# Inverse-field barrier for nucleating a conducting needle

In the field-induced nucleation model of threshold switching, a conducting embryo forms inside an insulating layer under bias. Its interface costs free energy, while its polarisation in the applied field lowers the free energy. This page derives the barrier that results for a needle-shaped embryo of fixed radius $b$, and shows that in a field $F$ it is proportional to $b^{3/2}/F$ apart from a logarithm.

## 1. Premises and conventions

SI units are used. The symbol $F$ is the strength of the applied field, $G$ is a free energy, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the host. The letter $e$ is reserved for an eccentricity, and the exponential function is written $\exp$.

1. **Host.** The host is a uniform, isotropic, linear dielectric without space charge. The temperature is constant and the fields are static.
2. **Bias.** Two large plane electrodes at $z=0$ and $z=d$ are held at a fixed potential difference $U$, with the one at $z=0$ positive. Without the embryo the field is $F=U/d$ along $+z$. The embryo is far from both electrodes compared with its length, and its polarisability is taken to be that in an unbounded host.
3. **Conduction.** The embryo is a perfect conductor, so it is an equipotential and its charge lies on its surface. It carries no net charge.
4. **Shape.** The embryo is a prolate spheroid with semiaxis $a$ along the field and two equal semiaxes $b\le a$ across it. The value of $b$ is fixed at the smallest radius allowed to the conducting phase, which is a parameter of the model. Growth means an increase of $a$.
5. **Interface.** The interface has a constant energy per area $\gamma>0$, independent of orientation, curvature and field. There is no strain energy.
6. **Bulk chemical energy.** The zero-field free energy per volume of the conducting phase, minus that of the host, is called $\Delta g$. It is set to zero; Section 7 restores it.
7. **Slenderness.** Near the top of the barrier the aspect ratio $x=a/b$ is large, and the logarithm $L=\ln(2a/b)-1$ is treated as a constant in locating that top. Sections 4 and 6 derive the corrections to these two steps.

We measure $G$ from the biased layer without an embryo. For an embryo of surface area $A$ and volume $V=\tfrac{4\pi}{3}ab^2$,

$$
G=\gamma A+\Delta g\,V+G_{\rm el}, \tag{1}
$$

where $G_{\rm el}$ is the electrostatic contribution. The **barrier** $W$ is the maximum of $G$ as $a$ increases at fixed $b$. The embryo at this maximum is the **critical** embryo.

## 2. Electrostatic free energy at fixed voltage

At fixed voltage the source exchanges charge with the electrodes, so its work must be counted together with the energy of the field. Suppose that forming the embryo changes the charge on the positive electrode by $\Delta Q$. The field energy of a set of conductors is half the sum of their charges times their potentials. The neutral embryo adds nothing to this sum, so the field energy changes by $\tfrac12U\Delta Q$. The source does the work $U\Delta Q$ and loses that much energy. The total change is

$$
G_{\rm el}=\tfrac12U\Delta Q-U\Delta Q=-\tfrac12U\Delta Q .
$$

To find $\Delta Q$ we use Green's reciprocity theorem, which holds for conductors in a linear dielectric. As the comparison state take the empty capacitor with the electrode at $z=0$ at unit potential and the other grounded; its potential is $1-z/d$. The theorem then says that a charge $q$ placed at height $z$, with the electrode potentials held fixed, induces the charge $-q(1-z/d)$ on the electrode at $z=0$. Summing over the surface charge of the embryo gives

$$
\Delta Q=-\int\left(1-\frac zd\right)dq=\frac pd,\qquad p=\int z\,dq ,
$$

because $\int dq=0$. For the same reason the dipole moment $p$ does not depend on the origin of $z$. The problem is linear, so $p=\alpha F$, which defines the polarisability $\alpha$. With $U=Fd$,

$$
G_{\rm el}=-\tfrac12\,pF=-\tfrac12\,\alpha F^2 . \tag{2}
$$

The electrode spacing has dropped out, and the electrostatic problem is reduced to finding $\alpha$.

## 3. Polarisability of a conducting spheroid

### Coordinates

Move the origin to the centre of the embryo. Define the eccentricity $e$ and the focal distance $c$ by

$$
e=\sqrt{1-b^2/a^2},\qquad c=ae .
$$

With $\rho$ the distance from the axis, prolate spheroidal coordinates $\xi\ge1$ and $-1\le\eta\le1$ are defined by

$$
z=c\,\xi\eta,\qquad \rho=c\sqrt{(\xi^2-1)(1-\eta^2)} .
$$

A surface of constant $\xi$ is a spheroid with semiaxes $c\xi$ and $c\sqrt{\xi^2-1}$. The surface of the embryo is therefore $\xi=\xi_0=1/e$, and on it $z=a\eta$. The lengths belonging to steps $d\xi$ and $d\eta$ are $h_\xi\,d\xi$ and $h_\eta\,d\eta$, with

$$
h_\xi=c\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\qquad h_\eta=c\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}} .
$$

### Potential

By premise 1 the potential $\varphi$ in the host obeys Laplace's equation. With symmetry about the axis this reads

$$
\frac{\partial}{\partial\xi}\left[(\xi^2-1)\frac{\partial\varphi}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial\varphi}{\partial\eta}\right]=0 .
$$

Far from the embryo $\varphi$ must approach the applied potential $-Fz=-Fc\,\xi\eta$. This is proportional to $\eta$, so we try $\varphi=\eta f(\xi)$. The second term of the equation becomes $-2\eta f$, which leaves

$$
\frac{d}{d\xi}\left[(\xi^2-1)\frac{df}{d\xi}\right]-2f=0 .
$$

This is Legendre's equation of degree one. Its two independent solutions are $\xi$ and

$$
Q_1(\xi)=\frac\xi2\ln\frac{\xi+1}{\xi-1}-1 ,
$$

which decays as $1/(3\xi^2)$ at large $\xi$. The combination that approaches the applied potential far away and vanishes on the embryo is

$$
\varphi=-Fc\,\eta\left[\xi-\xi_0\frac{Q_1(\xi)}{Q_1(\xi_0)}\right]. \tag{3}
$$

### Surface charge and dipole moment

By Gauss's law the charge per area on the conductor is $-\varepsilon h_\xi^{-1}\,\partial\varphi/\partial\xi$, evaluated at $\xi_0$. The ring between $\eta$ and $\eta+d\eta$ has area $2\pi\rho h_\eta\,d\eta$, and the expressions above give $\rho h_\eta/h_\xi=c(\xi^2-1)$. The ring thus carries the charge

$$
dq=-2\pi\varepsilon c\,(\xi_0^2-1)\left.\frac{\partial\varphi}{\partial\xi}\right|_{\xi_0}d\eta .
$$

Differentiating $Q_1$ gives the identity $Q_1-\xi Q_1'=1/(\xi^2-1)$. Using it in the derivative of (3), we obtain

$$
dq=\frac{2\pi\varepsilon c^2F}{Q_1(\xi_0)}\,\eta\,d\eta .
$$

The charge is odd in $\eta$, so the embryo is neutral. The potential (3) therefore meets every condition, and by the uniqueness theorem of electrostatics it is the solution. Its dipole moment is

$$
p=\int_{\eta=-1}^{1}a\eta\,dq=\frac{4\pi\varepsilon\,ac^2F}{3\,Q_1(\xi_0)} .
$$

Now insert $c=ae$ and $Q_1(1/e)=(\operatorname{artanh}e-e)/e$, and use $V=\tfrac{4\pi}{3}a^3(1-e^2)$. The polarisability takes the form

$$
\alpha=\frac{\varepsilon V}{n},\qquad n=\frac{1-e^2}{e^3}\left(\operatorname{artanh}e-e\right), \tag{4}
$$

where $n$ is called the depolarisation factor. It is positive, so by (2) the embryo lowers the electrostatic free energy. For a sphere, $e\to0$ and $\operatorname{artanh}e-e\to e^3/3$, which gives $n=1/3$.

## 4. Surface area and the slender limit

On the surface of the embryo the ring area $2\pi\rho h_\eta\,d\eta$ equals $2\pi ab\sqrt{1-e^2\eta^2}\,d\eta$. Integration from $\eta=-1$ to $1$ gives

$$
A=2\pi b^2+2\pi ab\,\frac{\arcsin e}{e}. \tag{5}
$$

With $\Delta g=0$, equations (1), (2) and (4) give the free energy at any aspect ratio:

$$
G=\gamma A-\frac{\varepsilon F^2V}{2n}. \tag{6}
$$

For a needle we expand in $1/x$. Since $1-e^2=1/x^2$,

$$
e=1-\frac1{2x^2}+O(x^{-4}),\qquad \arcsin e=\frac\pi2-\frac1x+O(x^{-3}),
$$

$$
\operatorname{artanh}e=\ln[(1+e)x]=\ln 2x-\frac1{4x^2}+O(x^{-4}).
$$

In (5) the term $-1/x$ of the arcsine cancels the term $2\pi b^2$. In (4) the difference $\operatorname{artanh}e-e$ becomes $L+1/(4x^2)$ to this order, which is the origin of the logarithm $L=\ln 2x-1$. The results are

$$
A=\pi^2ab\left[1+\frac1{2x^2}+O(x^{-3})\right],
$$

$$
n=\frac L{x^2}\left[1+\left(\frac32+\frac1{4L}\right)\frac1{x^2}+O(x^{-4})\right].
$$

Both corrections are of relative order $1/x^2$, and under premise 7 we drop them. The polarisability becomes $\alpha=4\pi\varepsilon a^3/(3L)$, and the free energy of the needle is

$$
G(a)=\pi^2\gamma\,b\,a-\frac{2\pi}{3}\,\frac{\varepsilon F^2a^3}{L}. \tag{7}
$$

The factor $b^2$ in the volume has cancelled against the factor $b^2$ in $n$. The electrostatic gain therefore grows as the cube of the length and depends on the radius through the logarithm, whereas the interface cost is proportional to length times radius.

## 5. The barrier

Hold $L$ constant in (7), as premise 7 prescribes. Then

$$
\frac{dG}{da}=\pi^2\gamma b-\frac{2\pi\varepsilon F^2a^2}{L},
$$

which vanishes at the critical semiaxis

$$
a_c=\sqrt{\frac{\pi b\gamma L}{2\varepsilon F^2}} . \tag{8}
$$

The second derivative, $-4\pi\varepsilon F^2a/L$, is negative, so this point is a maximum. A needle with $a<a_c$ lowers its free energy by shrinking, and one with $a>a_c$ lowers it by growing.

At $a_c$ the condition $dG/da=0$ says that $2\pi\varepsilon F^2a_c^2/L=\pi^2\gamma b$. The electrostatic term of (7) is then $-\tfrac13\pi^2\gamma ba_c$, which removes one third of the interface cost. The remaining two thirds are the barrier:

$$
\boxed{\,W=\frac{2\pi^2}{3}\,b\gamma\,a_c=\frac{2\pi^2}{3}\,b\gamma\sqrt{\frac{\pi b\gamma L}{2\varepsilon F^2}}\,} \tag{9}
$$

Collecting the powers gives

$$
W=\frac{\sqrt2\,\pi^{5/2}}{3}\,\sqrt{\frac L\varepsilon}\;\frac{(\gamma b)^{3/2}}{F}.
$$

At fixed $L$ the barrier is proportional to $b^{3/2}/F$. The inverse field comes from the critical length: balancing a cost linear in $a$ against a gain proportional to $F^2a^3$ makes $a_c$ proportional to $1/F$, and the barrier is a fixed energy per length times $a_c$.

## 6. The logarithm

### Fixing its value

Equation (8) is implicit, because $L$ must be evaluated at the critical length. To solve it, introduce a field scale $F_b$ and a dimensionless parameter $\Lambda$:

$$
F_b=\sqrt{\frac{\pi\gamma}{2\varepsilon b}},\qquad \Lambda=\frac{F_b^2}{F^2}=\frac{\pi\gamma}{2\varepsilon bF^2}.
$$

Equation (7) then reads

$$
G=\pi^2\gamma b^2\,g(x),\qquad g(x)=x-\frac{x^3}{3\Lambda L(x)} . \tag{10}
$$

Write $x_c=a_c/b$ and $L_c=L(x_c)$. Equation (8) becomes $x_c^2=\Lambda L_c$, while the definition of $L$ gives $x_c=\tfrac12\exp(L_c+1)$. Eliminating $x_c$ yields

$$
\Lambda=\frac{\exp(2L_c+2)}{4L_c},\qquad\text{or}\qquad L_c=\tfrac12\ln(4\Lambda L_c)-1 . \tag{11}
$$

The first expression has its minimum, $\tfrac12\exp 3$, at $L_c=\tfrac12$. For $\Lambda>\tfrac12\exp3$ there are thus two roots. The needle is the root with $L_c>\tfrac12$, since on this branch $x_c$ grows without bound as $\Lambda$ increases. Iterating the second form from any starting value above $\tfrac12$ converges to it, because the slope $1/(2L)$ of that map lies between zero and one there.

The value $L_c$ is the one to use in (8) and (9). As $\Lambda\to\infty$, equation (11) gives $L_c/\ln\Lambda\to\tfrac12$, so $L_c$ depends logarithmically on $F$ and $b$. The slenderness condition $x_c\gg1$ amounts to $\Lambda\gg1$, that is, to $F\ll F_b$.

### The effect of holding it constant

Now let $L$ vary in (10). With $dL/dx=1/x$,

$$
g'(x)=1-\frac{x^2}{3\Lambda}\,\frac{3L-1}{L^2},\qquad g''(x)=-\frac{x}{3\Lambda}\,\frac{6L^2-5L+2}{L^3}.
$$

The quadratic $6L^2-5L+2$ has a negative discriminant and is positive for every $L$. Hence $g$ is concave wherever $L>0$, and it has a single maximum there. At $x_c$, where $x_c^2=\Lambda L_c$,

$$
g=\frac23x_c,\qquad g'=\frac1{3L_c},\qquad g''=-\frac{6L_c^2-5L_c+2}{3L_c^2\,x_c}.
$$

The first of these shows that (9), with $L=L_c$, is the value of the needle free energy (7) at $a_c$. The second shows that (7) is still rising at that point. Equation (9) is therefore a lower bound on the maximum of (7).

A Taylor expansion of $g$ to second order about $x_c$ puts the maximum at a distance $\delta x=-g'/g''$ and raises it by $-g'^2/(2g'')$. In relative terms,

$$
\frac{\delta x}{x_c}\simeq\frac{L_c}{6L_c^2-5L_c+2},\qquad \frac{\delta W}{W}\simeq\frac{1}{4\,(6L_c^2-5L_c+2)} . \tag{12}
$$

For large $L_c$ these tend to $1/(6L_c)$ and $1/(24L_c^2)$. Holding $L$ constant thus causes an error of first order in $1/L_c$ in the critical length, and one of second order in the barrier.

## 7. Consequences

### Local exponents

The logarithm changes the slopes of $W$ on a double-logarithmic plot. Differentiate $2\ln x_c=\ln\Lambda+\ln L_c$ and use $dL_c=d\ln x_c$ to get

$$
\frac{d\ln x_c}{d\ln\Lambda}=\frac{L_c}{2L_c-1}.
$$

Since $W=\tfrac23\pi^2\gamma b^2x_c$ and $\Lambda\propto1/(bF^2)$, it follows that

$$
\frac{\partial\ln W}{\partial\ln F}=-\frac{2L_c}{2L_c-1},\qquad \frac{\partial\ln W}{\partial\ln b}=\frac{3L_c-2}{2L_c-1}. \tag{13}
$$

These tend to $-1$ and $\tfrac32$ as $L_c\to\infty$, which is the meaning of "$b^{3/2}/F$ apart from a logarithm".

The second exponent is positive for $L_c>\tfrac23$. Among slender needles the thinnest one allowed therefore has the lowest barrier, which is the reason for fixing $b$ at its minimum in premise 4. Equation (9) tends to zero as $b\to0$, so the minimum radius has to be supplied as a parameter.

### Comparison with a sphere

For a sphere of variable radius $R$, equation (6) with $n=\tfrac13$ gives $G=4\pi\gamma R^2-2\pi\varepsilon F^2R^3$. Its maximum lies at $R=4\gamma/(3\varepsilon F^2)$ and has the height

$$
W_{\rm sph}=\frac{64\pi\gamma^3}{27\varepsilon^2F^4},\qquad\text{so that}\qquad \frac{W}{W_{\rm sph}}=\frac{9\pi^3}{128}\,\frac{\sqrt{L_c}}{\Lambda^{3/2}} . \tag{14}
$$

The ratio tends to zero as $\Lambda$ grows. For $F\ll F_b$, elongation at fixed radius is therefore a lower path than spherical growth.

### Restoring the bulk chemical energy

At fixed $b$ the term $\Delta g\,V=\tfrac{4\pi}{3}\Delta g\,b^2a$ is linear in $a$, like the interface term of (7). The two combine to $\pi^2\gamma_{\rm eff}\,ba$, with

$$
\gamma_{\rm eff}=\gamma+\frac{4b\,\Delta g}{3\pi}. \tag{15}
$$

As long as $\gamma_{\rm eff}>0$, the critical embryo stays slender and $x_c^2\gg\gamma/\gamma_{\rm eff}$, equations (8) and (9) hold with $\gamma_{\rm eff}$ in place of $\gamma$. The last condition arises because the area correction dropped in Section 4 costs $\pi^2\gamma ab/(2x^2)$, which at $a_c$ is the fraction $3\gamma/(4\gamma_{\rm eff}x_c^2)$ of the barrier. The inverse-field dependence at fixed $L$ is unchanged. For the needle barrier (9), premise 6 corresponds to the condition $|\Delta g|\ll3\pi\gamma/(4b)$.

## 8. Numerical illustration

Take a model of a GeSe selector layer with a conducting embryo of radius $b$ = 0.5 nm in a field $F$ = 150 MV/m. We assume a relative permittivity $\varepsilon_r$ = 10 and an interface energy $\gamma$ = 0.03 J/m², and we keep $\Delta g=0$. These are assumed parameters, so the results belong to the model and are not measured properties of GeSe.

The field scale is $F_b$ = 1030 MV/m, which gives $\Lambda$ = 47.3. This exceeds $\tfrac12\exp3$, so the needle root of (11) exists. It is $L_c$ = 1.96, and the critical aspect ratio is $x_c$ = 9.62. Equations (8) and (9) then give $a_c$ = 4.81 nm and $W$ = 2.96 eV. The barrier is the difference between an interface cost of 4.45 eV and an electrostatic gain of 1.48 eV.

The table compares this result with numerical maximisations that remove the two parts of premise 7 in turn.

| Free energy that is maximised | Critical semiaxis (nm) | Barrier (eV) |
|---|---|---|
| Needle with $L$ held at $L_c$: (8) and (9) | 4.81 | 2.96 |
| Needle with $L$ varying: (7) | 5.41 | 3.01 |
| Spheroid without expansion: (6), with (4) and (5) | 5.40 | 3.06 |

Letting $L$ vary raises the barrier by 1.6 %, against the estimate of 1.6 % from (12). The closed formula (9) lies 3.1 % below the barrier of the unexpanded spheroid. Spherical growth in the same field would require 316 eV by (14).

The comparison of (9) with the unexpanded spheroid (6) is extended to other fields in the double-logarithmic plot, with $b$ = 0.5 nm, $\varepsilon_r$ = 10 and $\gamma$ = 0.03 J/m² held fixed. With $L_c$ found from (11) at each field, the closed formula lies just below the spheroid barrier at low fields and departs from it as the field rises and the critical embryo becomes less slender. Both barriers fall faster than the pure $1/F$ law obtained by keeping $L$ = 1.96 at every field.

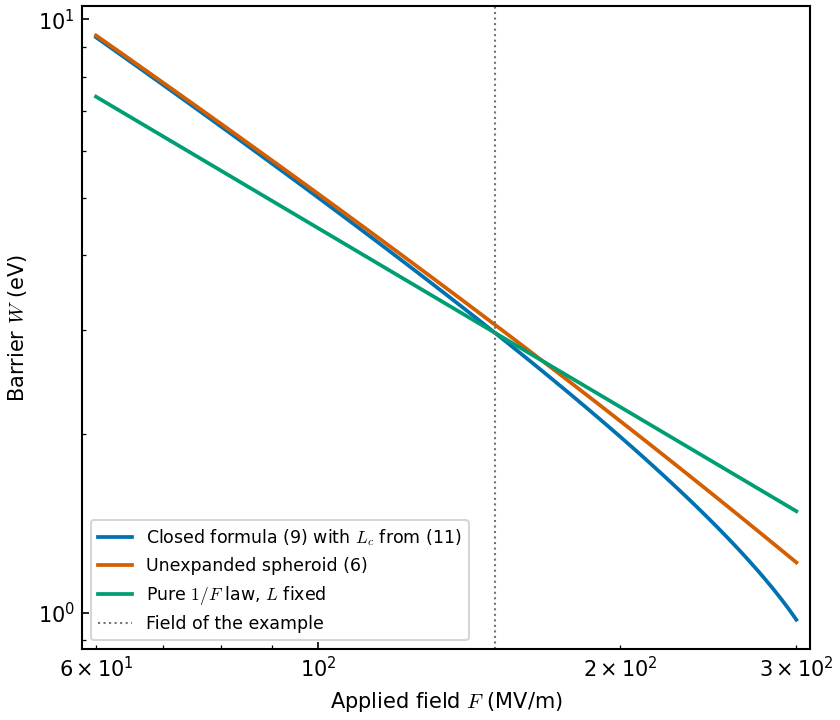

The local exponents (13) are −1.34 for the field and 1.33 for the radius, so at this aspect ratio the barrier falls faster than $1/F$. For the needle barrier, premise 6 requires $|\Delta g|$ to be small compared with 1.4 × 10⁸ J/m³, and premise 2 requires the electrodes to be far away compared with the critical length $2a_c$ = 9.62 nm. Under these premises, equation (9) gives the model selector a nucleation barrier of **2.96 eV**.